Dear colleague,

A line maximum moves when a second intermediate state adds its amplitude to the resonant one. For the 2S--2P lines of muonic hydrogen, two intermediate levels suffice to show this. With the X-ray detector placed along the laser field, the position of the maximum has a closed form.

\textbf{The general statement.} I set $\hbar=c=1$. Let $x$ be the laser photon energy minus the resonance energy, $\Gamma$ the full width of the resonant level, and let a neighbouring resonance lie at $x=-\Delta$. With real $A$ and $B$ the signal is
\begin{equation}
I(x)=\left|\frac{A}{x+i\Gamma/2}+\frac{B}{x+\Delta}\right|^2 ,\qquad |\Delta|\gg\Gamma .
\label{eq:general}
\end{equation}
Within the line, $|x|$ is at most of order $\Gamma$, so to leading order the second term is the constant $B/\Delta$. Writing $\kappa=B/(A\Delta)$, we obtain
\begin{equation}
\frac{I(x)}{A^2}=\frac{1+2\kappa x}{x^2+\Gamma^2/4}+\kappa^2 .
\end{equation}
Setting the derivative to zero gives $\kappa x^2+x-\kappa\Gamma^2/4=0$. The root that tends to zero with $\kappa$ is the maximum:
\begin{equation}
x_{\max}=\frac{\sqrt{1+\kappa^2\Gamma^2}-1}{2\kappa}
\simeq\frac{B}{A}\,\frac{\Gamma^2}{4\Delta} .
\label{eq:shift}
\end{equation}
A positive $B/A$ moves the maximum away from the neighbour, and a negative $B/A$ moves it towards the neighbour.

\textbf{The two-state model.} Take a muon in the field of a fixed, spinless proton of charge $Z=1$; I keep $Z$ in the formulas to show the scaling. A weak, linearly polarised laser excites unpolarised 2S atoms to 2P, and you count the 2P--1S X-rays while tuning the laser. The width of 2S is set to zero, both 2P levels have the width $\Gamma$, and the photon-frequency prefactors are held at their resonance values. The 2S energy then fixes only the origin of the tuning scale.

Let the quantisation axis lie along the laser field. From 2S with spin up, the laser reaches the 2P state $|0\uparrow\rangle$, where the first label is $m_\ell$. Spin--orbit coupling conserves $m_j=1/2$ and therefore connects this state to $|{+1}\downarrow\rangle$ alone. In the basis $(|0\uparrow\rangle,|{+1}\downarrow\rangle)$,
\begin{equation}
\mathbf L\cdot\mathbf S=
\left(\begin{array}{cc}0&1/\sqrt2\\ 1/\sqrt2&-1/2\end{array}\right),
\end{equation}
with eigenvalues $1/2$ for $2P_{3/2}$ and $-1$ for $2P_{1/2}$. Let $\Delta>0$ be the fine-structure interval, and measure energy from $2P_{3/2}$. The Hamiltonian is then
\begin{equation}
H=-\frac{\Delta}{3}
\left(\begin{array}{cc}1&-\sqrt2\\ -\sqrt2&2\end{array}\right),
\end{equation}
with eigenvalues $0$ and $-\Delta$. The excited atom propagates with $G=(w-H)^{-1}$, where $w=x+i\Gamma/2$. Inverting the matrix gives
\begin{equation}
G_{00}=\frac{2/3}{w}+\frac{1/3}{w+\Delta},\qquad
G_{10}=\frac{\sqrt2}{3}\left(\frac1w-\frac1{w+\Delta}\right).
\label{eq:G}
\end{equation}
Here $G_{00}$ is the amplitude to remain in $|0\uparrow\rangle$, and $G_{10}$ is the amplitude to arrive in $|{+1}\downarrow\rangle$. Electric-dipole emission leaves the spin unchanged, so the two paths end in different 1S spin states and add as intensities. Starting with spin down gives the same signal by reflection.

\textbf{The exact maximum.} Let $\theta$ be the angle between the X-ray direction and the laser field. A state with $m_\ell=0$ emits as $\sin^2\theta$, and one with $m_\ell=1$ emits as $(1+\cos^2\theta)/2$. At $\theta=0$ the first pattern vanishes, and the signal is
\begin{equation}
|G_{10}|^2=\frac{2}{9}\,
\frac{\Delta^2}{(x^2+\Gamma^2/4)\,[(x+\Delta)^2+\Gamma^2/4]} .
\end{equation}
The signal is largest where the denominator is smallest. With $y=x+\Delta/2$ the denominator becomes
\begin{equation}
\left(y^2+\frac{\Delta^2+\Gamma^2}{4}\right)^2-\Delta^2y^2 ,
\end{equation}
and its derivative vanishes at $y=0$ and at $y^2=(\Delta^2-\Gamma^2)/4$. For $\Gamma<\Delta$ the latter two points are the maxima of the signal. The upper line, $2P_{3/2}$, therefore peaks at
\begin{equation}
x_{\max}=\frac{\sqrt{\Delta^2-\Gamma^2}-\Delta}{2}
=-\frac{\Gamma^2}{4\Delta}\left(1+\frac{\Gamma^2}{4\Delta^2}+\cdots\right).
\label{eq:exact}
\end{equation}
In $G_{10}$ the two residues are equal and opposite, so $B/A=-1$. The leading term of (\ref{eq:exact}) is then the general result (\ref{eq:shift}), sign included. The width of the neighbour, absent from (\ref{eq:general}), enters at the next order. The two peaks are $\sqrt{\Delta^2-\Gamma^2}$ apart, so reading the fine-structure interval directly from the peaks at $\theta=0$ gives too small a value. At $\Gamma=\Delta$ the peaks merge.

\textbf{Numbers.} The leading width follows from the dipole rate with the 2P--1S energy $\omega=3(Z\alpha)^2m/8$ and the squared matrix element $|\langle 1S|\mathbf r|2P\rangle|^2=2^{15}/[3^{10}(Z\alpha m)^2]$:
\begin{equation}
\Gamma=\frac43\,\alpha\,\omega^3\,|\langle 1S|\mathbf r|2P\rangle|^2
=\left(\frac23\right)^8\alpha(Z\alpha)^4m .
\end{equation}
The interval follows from the Dirac energies in a Coulomb field, expanded to fourth order in $Z\alpha$:
\begin{equation}
\Delta=m\sqrt{1-\frac{(Z\alpha)^2}{4}}
-m\sqrt{\frac{1+\sqrt{1-(Z\alpha)^2}}{2}}
\simeq\frac{(Z\alpha)^4m}{32} .
\end{equation}
Hence $\Gamma/\Delta=32(2/3)^8\alpha$, independent of mass and charge, and
\begin{equation}
\frac{\Gamma^2}{4\Delta}=8\left(\frac23\right)^{16}\alpha^2(Z\alpha)^4m .
\label{eq:fine}
\end{equation}
This is the order $\alpha^2(Z\alpha)^4m$ of a shift caused by a fine-structure neighbour.

For the muon I use an assumed round mass of 207 electron masses. The model then has $\Gamma=0.0854$ meV and $\Delta=9.37$ meV, so $\Gamma/\Delta=0.00911$. At $\theta=0$ the upper maximum moves by $-195$ neV, or $-47.0$ MHz, towards the lower line. The exact shift exceeds the leading term in magnitude by 20.8 parts per million.

\textbf{Other detector positions.} Adding the two emission patterns with the amplitudes (\ref{eq:G}) gives the signal summed over X-ray polarisation. With $a=1/w$, $b=1/(w+\Delta)$ and $P_2=(3\cos^2\theta-1)/2$,
\begin{equation}
S=\frac29\left[(2-P_2)|a|^2+|b|^2-2P_2\,\mathrm{Re}(a^*b)\right].
\label{eq:angle}
\end{equation}
The cross term is proportional to $P_2(\cos\theta)$. Near the upper line, $b\simeq1/\Delta$. Comparison with (\ref{eq:general}) shows that the resonant weight $A^2$ becomes $2-P_2$ and the interference weight $AB$ becomes $-P_2$. The ratio $B/A=AB/A^2$ in (\ref{eq:shift}) is thus replaced by $-P_2/(2-P_2)$:
\begin{equation}
x_{3/2}\simeq-\frac{P_2}{2-P_2}\,\frac{\Gamma^2}{4\Delta} .
\label{eq:upper}
\end{equation}
For the lower line the resonant weight is $1$ and the neighbour lies above. Its shift, measured from its own resonance, is
\begin{equation}
x_{1/2}\simeq+P_2\,\frac{\Gamma^2}{4\Delta} .
\end{equation}
At $\theta=0$ the two lines are drawn together by equal amounts. At $\theta=90^\circ$, where $P_2=-1/2$, both signs reverse and the lines move apart.

The two leading-order shifts change sign at the same angle, $\theta=54.7^\circ$, where $P_2=0$. The curves show $x_{3/2}$ and $x_{1/2}$, each measured from its own resonance, for a small detector at angle $\theta$, with $Z=1$ and the assumed mass of 207 electron masses.

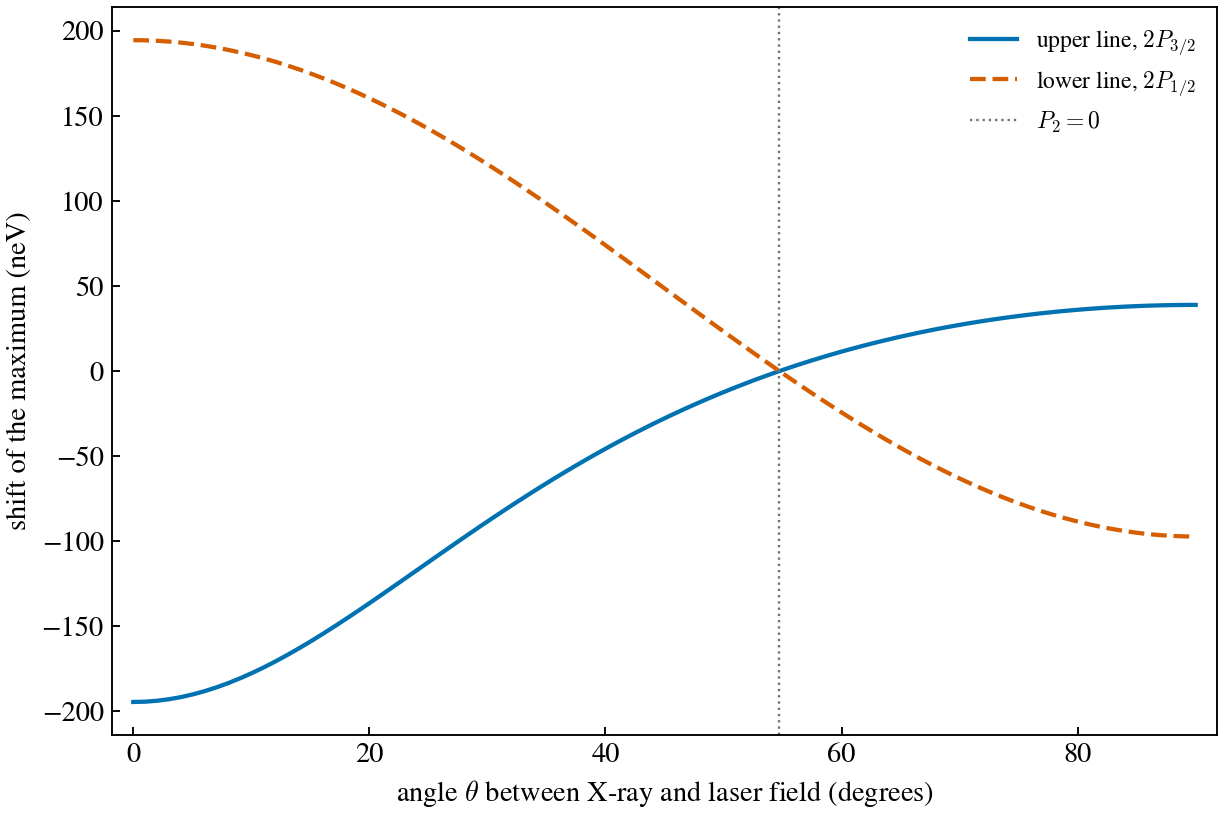

A detector of finite size is covered by the same formula. Since $S$ is linear in $P_2$, it is enough to replace $P_2$ by its average over the detector. For a uniformly sensitive circular cone of half-angle $\beta$ around the laser field,
\begin{equation}
\overline{P_2}=\frac{1}{1-\cos\beta}\int_{\cos\beta}^{1}P_2(u)\,du
=\frac{\cos\beta\,(1+\cos\beta)}{2} .
\end{equation}
The table lists the shift of the upper line in neV. The third column is the numerical maximum of (\ref{eq:angle}) with both denominators kept in full, and the fourth is the leading formula (\ref{eq:upper}).

\begin{center}
\begin{tabular}{lccc}
Detector & $P_2$ or $\overline{P_2}$ & Full maximum & Leading formula\\
\hline
Small, $\theta=0$ & $1$ & $-194.545$ & $-194.541$\\
Cone, $\beta=30^\circ$ & $0.808$ & $-131.875$ & $-131.874$\\
Small, $\theta=90^\circ$ & $-1/2$ & $38.9036$ & $38.9083$
\end{tabular}
\end{center}

Two small detectors, one at $\theta=0$ and one at $\theta=90^\circ$, therefore see upper-line maxima that differ by $6/5$ of $\Gamma^2/(4\Delta)$ to leading order. Their difference measures the interference without prior knowledge of the unshifted line position.

\textbf{Where the interference disappears.} The cross term vanishes at $\cos^2\theta=1/3$, that is, at $\theta=54.7^\circ$. It also vanishes when X-rays are collected uniformly over all directions, because $P_2$ then averages to zero. In both cases the signal is a sum of two Lorentzians with weights $2$ and $1$. The tail of the lower line still has a slope under the upper one, and the condition for the maximum is, to leading order,
\begin{equation}
-\frac{64x}{\Gamma^4}-\frac{2}{\Delta^3}=0,
\qquad x=-\frac{\Gamma^4}{32\Delta^3} .
\end{equation}
In the model this remaining displacement is $-2.02$ peV. It comes from overlap of intensities and would also be present without interference.

\textbf{A gross-structure neighbour.} To isolate the other scale, remove the muon spin and keep 2P and 3P as the intermediate levels. The 3P resonance lies above 2P by $5(Z\alpha)^2m/72$, so in (\ref{eq:shift}) $\Delta$ is replaced by $-5(Z\alpha)^2m/72$. Writing $\langle\cdot|r|\cdot\rangle$ for radial integrals, the amplitude ratio is
\begin{equation}
\frac BA=
\frac{\langle1S|r|3P\rangle\langle3P|r|2S\rangle}
{\langle1S|r|2P\rangle\langle2P|r|2S\rangle}
=-\frac49\left(\frac9{10}\right)^6 .
\end{equation}
The angular factors are the same for both P levels and cancel. The 3P contribution to the shift is
\begin{equation}
x_{3P}\simeq\frac85\left(\frac9{10}\right)^6
\left(\frac23\right)^{16}\alpha^2(Z\alpha)^6m ,
\end{equation}
which is of order $\alpha^2(Z\alpha)^6m$. Its value for the same assumed mass is 1.10 peV. Relative to (\ref{eq:fine}) it carries the factor $(9/10)^6(Z\alpha)^2/5$, which is 5.66 parts per million for $Z=1$. The two orders thus follow from one formula: the width is the same, and the distance to the neighbour changes from $(Z\alpha)^4m$ to $(Z\alpha)^2m$.